# Net vacancy drift under zero-mean asymmetric cycling

## Statement

A positively charged vacancy in a ferroelectric capacitor hops with the mean velocity

$$v(E)=v_0\sinh\frac{E}{E_0}, \tag{1}$$

where $v_0$ and $E_0$ are positive constants at fixed temperature. One cycle consists of a set pulse of field $+E_1$ and duration $t_1$, and a reset pulse of field $-E_2$ and duration $t_2$. The symbols $E_1$ and $E_2$ are positive magnitudes. The field is zero between the pulses, and the position $z$ is counted positive along the set field. The pulses have equal and opposite field-time areas:

$$E_1t_1=E_2t_2. \tag{2}$$

The time average of the field is then zero, yet the mean displacement of the vacancy per cycle is

$$\Delta z=v_0\left[t_1\sinh\frac{E_1}{E_0}-t_2\sinh\frac{E_2}{E_0}\right]. \tag{3}$$

It is positive for $E_1>E_2$, zero for $E_1=E_2$ and negative for $E_1<E_2$. The vacancy therefore moves in the direction of the stronger, shorter pulse. When both fields become small beside $E_0$, with $E_1\ne E_2$, the ratio of $\Delta z$ to

$$\Delta z_3=\frac{v_0t_1E_1\,(E_1^2-E_2^2)}{6E_0^3} \tag{4}$$

tends to 1. When the set pulse is held fixed and the reset pulse is made ever weaker and longer under condition (2), the displacement rises to the limit

$$\Delta z_\infty=v_0t_1\left[\sinh\frac{E_1}{E_0}-\frac{E_1}{E_0}\right]. \tag{5}$$

## Premises

1. The mobile defect is a doubly ionised oxygen vacancy of charge $q=2e$, where $e$ is the elementary charge.
2. It hops between neighbouring sites of an unbounded chain along $z$. The sites have spacing $a$ and equal energies at zero field. Each saddle point lies midway between two sites, at a height $U$ above them.
3. A hop over a positive barrier $B$ has the rate $\nu\exp(-B/k_BT)$, with a constant attempt frequency $\nu$. The rates follow the field without delay and do not depend on earlier hops.
4. The temperature $T$ is constant. The quantities $a$, $U$ and $\nu$ are the same for both directions of the ferroelectric polarisation.
5. The field on the chain is the capacitor voltage divided by the film thickness. The vacancies neither change this field nor act on one another.
6. The pulses are rectangular, except where another shape is stated.

## Proof of the hopping velocity

In a field $E$ along $+z$ the vacancy has the additional potential energy $-qEz$. The saddle point ahead lies at a distance $a/2$, so its energy relative to the occupied site changes by $-qaE/2$. The saddle point behind changes by $+qaE/2$. The forward and backward rates are therefore

$$\Gamma_\pm=\nu\exp\left(-\frac{U}{k_BT}\right)\exp\left(\pm\frac{qaE}{2k_BT}\right). \tag{6}$$

Let $p_n$ be the probability that the vacancy occupies site $n$. Gain from the two neighbours and loss from the site itself give

$$\frac{dp_n}{dt}=\Gamma_+p_{n-1}+\Gamma_-p_{n+1}-(\Gamma_++\Gamma_-)p_n. \tag{7}$$

The vacancy starts on a known site. The numbers of forward and backward hops in a finite time are then Poisson distributed, so the moments of $n$ are finite and the sums below converge. Multiply (7) by $n$ and sum over all sites. A shift of the summation index gives

$$\sum_n n\,p_{n-1}=\langle n\rangle+1,\qquad \sum_n n\,p_{n+1}=\langle n\rangle-1 .$$

The terms in $\langle n\rangle$ cancel, which leaves

$$\frac{d\langle n\rangle}{dt}=\Gamma_+-\Gamma_- .$$

The mean velocity is $a$ times this rate. With (6) it becomes

$$v=a(\Gamma_+-\Gamma_-)=2a\nu\exp\left(-\frac{U}{k_BT}\right)\sinh\frac{qaE}{2k_BT}.$$

This is (1) with

$$v_0=2a\nu\exp\left(-\frac{U}{k_BT}\right),\qquad E_0=\frac{2k_BT}{qa}=\frac{k_BT}{ea}. \tag{8}$$

The last form uses $q=2e$. By premise 4, a reversal of the polarisation changes neither $v_0$ nor $E_0$.

## Proof of the displacement and its sign

The velocity is constant during each rectangular pulse. The set pulse contributes $v_0t_1\sinh(E_1/E_0)$. The hyperbolic sine is odd, so the reset pulse contributes $-v_0t_2\sinh(E_2/E_0)$. The idle intervals contribute nothing, since $\sinh 0=0$. The sum is (3).

For the sign, define the reduced fields and the function

$$x_1=\frac{E_1}{E_0},\qquad x_2=\frac{E_2}{E_0},\qquad S(x)=\frac{\sinh x}{x}=\sum_{n=0}^{\infty}\frac{x^{2n}}{(2n+1)!}. \tag{9}$$

Condition (2) reads $x_1t_1=x_2t_2$. Hence $t_1\sinh x_1=t_1x_1S(x_1)$ and $t_2\sinh x_2=t_1x_1S(x_2)$, and (3) takes the form

$$\Delta z=v_0t_1x_1\left[S(x_1)-S(x_2)\right]. \tag{10}$$

Every power of $x$ in the series (9) has a positive coefficient, so $S$ increases strictly for $x>0$. The bracket in (10) therefore has the sign of $x_1-x_2$, which proves the three cases of the statement.

Equation (10) also shows where the drift comes from. If the velocity were proportional to the field, $S$ would be replaced by the constant 1 and the bracket would vanish. Equal areas cancel the linear part of the response, and the net displacement is the part of the response that grows faster than linearly.

## Proof of the small-field form

Take $x_1>x_2>0$. The terms $n=0$ of the two series in (10) cancel, which gives

$$\Delta z=v_0t_1x_1\sum_{n=1}^{\infty}\frac{x_1^{2n}-x_2^{2n}}{(2n+1)!}.$$

The term $n=1$ is

$$v_0t_1x_1\,\frac{x_1^2-x_2^2}{6}=\Delta z_3,$$

in agreement with (4). To control the remaining terms, divide the series by $\Delta z_3$ and use the factorisation

$$\frac{x_1^{2n}-x_2^{2n}}{x_1^2-x_2^2}=\sum_{k=0}^{n-1}x_1^{2k}x_2^{2(n-1-k)} .$$

The ratio becomes

$$\frac{\Delta z}{\Delta z_3}=\sum_{n=1}^{\infty}\frac{6}{(2n+1)!}\sum_{k=0}^{n-1}x_1^{2k}x_2^{2(n-1-k)}. \tag{11}$$

The term $n=1$ equals 1 and all others are positive, so the ratio exceeds 1. For an upper bound, replace $x_2$ by the larger $x_1$. Each inner sum then becomes $n\,x_1^{2n-2}$. The resulting series follows from the derivative of (9):

$$\sum_{n=1}^{\infty}\frac{6n\,x^{2n-2}}{(2n+1)!}=\frac{3S'(x)}{x}=\frac{3(x\cosh x-\sinh x)}{x^3}.$$

The two bounds together are

$$1<\frac{\Delta z}{\Delta z_3}<\frac{3(x_1\cosh x_1-\sinh x_1)}{x_1^3}. \tag{12}$$

As $x_1\to0$ the upper bound tends to 1, because the series for it starts with 1 and continues with positive powers of $x_1$. The ratio is squeezed to 1, whatever the value of $x_2$ between 0 and $x_1$. This proves the small-field form for $E_1>E_2$.

For $E_1<E_2$, exchange the labels of the two pulses. Both $\Delta z$ and $\Delta z_3$ change sign, the latter because $t_1E_1=t_2E_2$. Their ratio is unchanged, and (12) holds with the larger reduced field in the upper bound.

## Long low-field reset pulses

Hold $E_1$ and $t_1$ fixed and lower $E_2$. Condition (2) lengthens the reset pulse to $t_2=t_1E_1/E_2$. In (10) the function $S(x_2)$ falls towards $S(0)=1$, so $\Delta z$ rises towards

$$v_0t_1x_1\left[S(x_1)-1\right]=v_0t_1(\sinh x_1-x_1),$$

which is (5). In this limit the reset pulse returns the vacancy by the linear part $v_0t_1x_1$ of the set displacement.

The fraction of the set displacement that survives the reset pulse is

$$\eta=\frac{\Delta z}{v_0t_1\sinh x_1}=1-\frac{S(x_2)}{S(x_1)}. \tag{13}$$

It contains neither $v_0$ nor $t_1$. The attempt frequency and the zero-field barrier therefore set the scale of the displacement per cycle, while the surviving fraction depends on the two reduced fields.

A reset pulse that returns the vacancy completely, on average, must satisfy $t_2\sinh x_2=t_1\sinh x_1$. At given $E_1$, $E_2$ and $t_1$ its duration is

$$t_2^{*}=t_1\frac{\sinh x_1}{\sinh x_2}=\frac{E_1t_1}{E_2}\,\frac{S(x_1)}{S(x_2)}. \tag{14}$$

For $E_1>E_2$ this is longer than the equal-area duration $E_1t_1/E_2$. The relative extension is

$$\frac{S(x_1)}{S(x_2)}-1=\frac{S(x_1)-S(x_2)}{S(x_2)},$$

with the small-field form $(x_1^2-x_2^2)/6$. For $E_1>E_2$, a cycle with zero mean drift thus has a nonzero mean field, directed along the reset pulse.

## Other pulse shapes

Let $E(t)$ be any bounded periodic field whose integral over one cycle vanishes. Integration of (1) gives

$$\Delta z=v_0\oint\sinh\frac{E(t)}{E_0}\,dt=v_0\oint\left[\sinh\frac{E(t)}{E_0}-\frac{E(t)}{E_0}\right]dt, \tag{15}$$

since the subtracted term integrates to zero. Write $E(t)=\lambda g(t)$ with a fixed shape $g$. The Taylor expansion of the hyperbolic sine leaves

$$\Delta z=\frac{v_0\lambda^3}{6E_0^3}\oint g(t)^3\,dt+O(\lambda^5). \tag{16}$$

If the time integral of the cube of the field is nonzero, it governs the drift at small field. For the rectangular pulses this integral is $E_1^3t_1-E_2^3t_2=E_1t_1(E_1^2-E_2^2)$, and (16) returns (4).

For triangular pulses, let the field rise linearly from zero to its peak and fall linearly back to zero. The peaks are $E_1$ and $-E_2$, and the full base widths are $t_1$ and $t_2$. Each pulse has half the area of the rectangle with the same peak and duration, so zero mean again requires (2). The field passes uniformly through all values between zero and the peak on each edge. A pulse of reduced peak $x$ and duration $t$ therefore moves the vacancy by

$$v_0t\int_0^1\sinh(xu)\,du=v_0t\,\frac{\cosh x-1}{x}=v_0t\left(\frac{x}{2}+\frac{x^3}{24}+\dots\right).$$

The linear terms of the two pulses cancel, and the cubic terms give

$$\Delta z\to\frac{v_0t_1E_1(E_1^2-E_2^2)}{24E_0^3}.$$

This is one quarter of the rectangular result at equal peaks and durations.

## Spread about the mean

The displacement (3) is an average over many vacancies, each of which moves in steps of $a$. The spread follows from the second moment of (7). Multiply (7) by $n^2$, sum over the sites and shift the index as before:

$$\frac{d\langle n^2\rangle}{dt}=2\langle n\rangle(\Gamma_+-\Gamma_-)+\Gamma_++\Gamma_- .$$

Subtract $d\langle n\rangle^2/dt=2\langle n\rangle(\Gamma_+-\Gamma_-)$. The variance of $n$ grows at the rate $\Gamma_++\Gamma_-$, and the variance of $z$ at the rate

$$a^2(\Gamma_++\Gamma_-)=a\,v_0\cosh\frac{E}{E_0}.$$

For a cycle without idle time, the added variance is

$$s^2=a\,v_0\,(t_1\cosh x_1+t_2\cosh x_2). \tag{17}$$

Here the two pulses add, because the hyperbolic cosine is even. After $N$ cycles the mean shift is $N\Delta z$ and the standard deviation is $s\sqrt N$. The shift grows faster with $N$ and equals the standard deviation at $N=s^2/\Delta z^2$.

## Numerical illustration

The example is a model ferroelectric oxide capacitor of the Pb(Zr,Ti)O$_3$ type, with a film thickness of 100 nm at 358 K. The set pulse is 5 V for 1000 ns. The reset pulse has a magnitude of 1 V, and condition (2) fixes its duration. The pulses follow one another without idle time.

The vacancy has an assumed hop length $a$ of 0.4 nm, an assumed barrier $U$ of 0.9 eV and an assumed attempt frequency $\nu$ of 10¹³ s$^{-1}$. The displacements below are therefore results of the model and not measured properties of Pb(Zr,Ti)O$_3$.

Equation (8) gives $v_0$ = 1.71 nm/s and $E_0$ = 0.0771 V/nm. The set field lowers the forward barrier by $qaE_1/2$ = 0.0200 eV, which is less than $U$, so the barriers stay positive as premise 3 requires. The two pulses compare as follows.

| Quantity | Set pulse | Reset pulse |
|---|---|---|
| Field magnitude (V/nm) | 0.0500 | 0.0100 |
| Reduced field | 0.648 | 0.130 |
| Duration (ns) | 1000 | 5000 |
| Mean displacement, magnitude (nm) | 1.19 × 10⁻⁶ | 1.11 × 10⁻⁶ |

The difference of the two displacements is the net drift per cycle, $\Delta z$ = 7.62 × 10⁻⁸ nm, along the set field. A fraction $\eta$ of 6.4 percent of the set displacement survives the reset pulse. The cubic form (4) gives 7.46 × 10⁻⁸ nm. The ratio $\Delta z/\Delta z_3$ is 1.022, between 1 and the upper bound 1.043 from (12). The limit (5) of an ever longer and weaker reset pulse is 7.94 × 10⁻⁸ nm.

The full displacement (3) is compared with the cubic form (4) as the reset voltage varies, for the set pulse of 5 V and 1000 ns at 358 K, with the reset duration fixed by (2). Both curves change sign where the two voltages are equal. They stay close together at low reset voltage, while at high reset voltage the cubic form clearly underestimates the magnitude of the reverse drift.

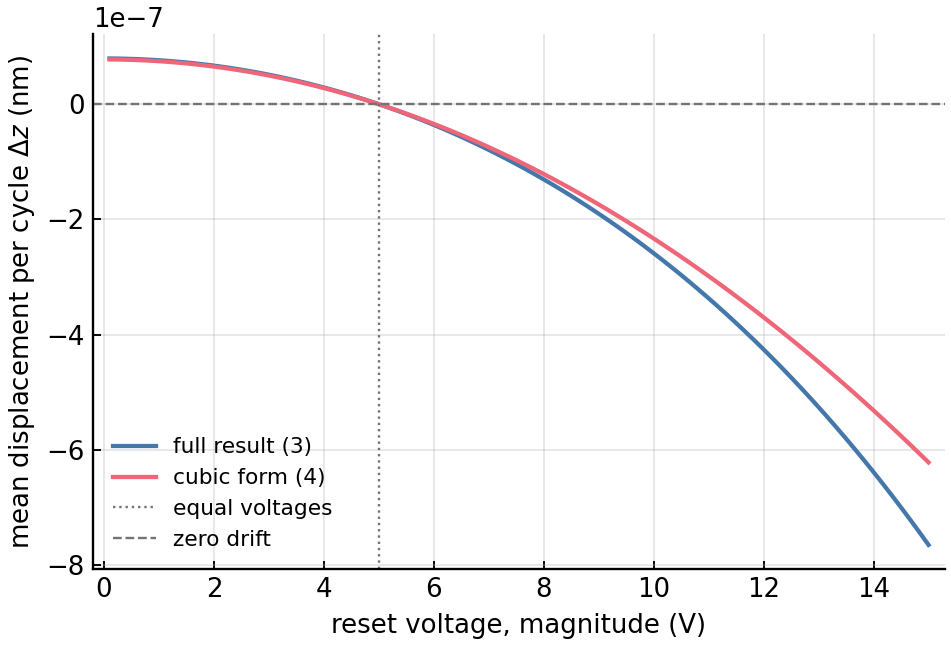

The net drift per cycle is smaller than one hop length, so it describes the average over many vacancies. After 10⁷ cycles the mean shift is 0.762 nm and the standard deviation from (17) is 6.55 nm. At this cycle count the shift is smaller than the spread, and half the film thickness is more than six times the spread.

For zero mean drift at the same reset voltage, (14) requires a reset pulse of 5343 ns instead of 5000 ns. The voltage-time area of the reset pulse then exceeds that of the set pulse by 6.9 percent.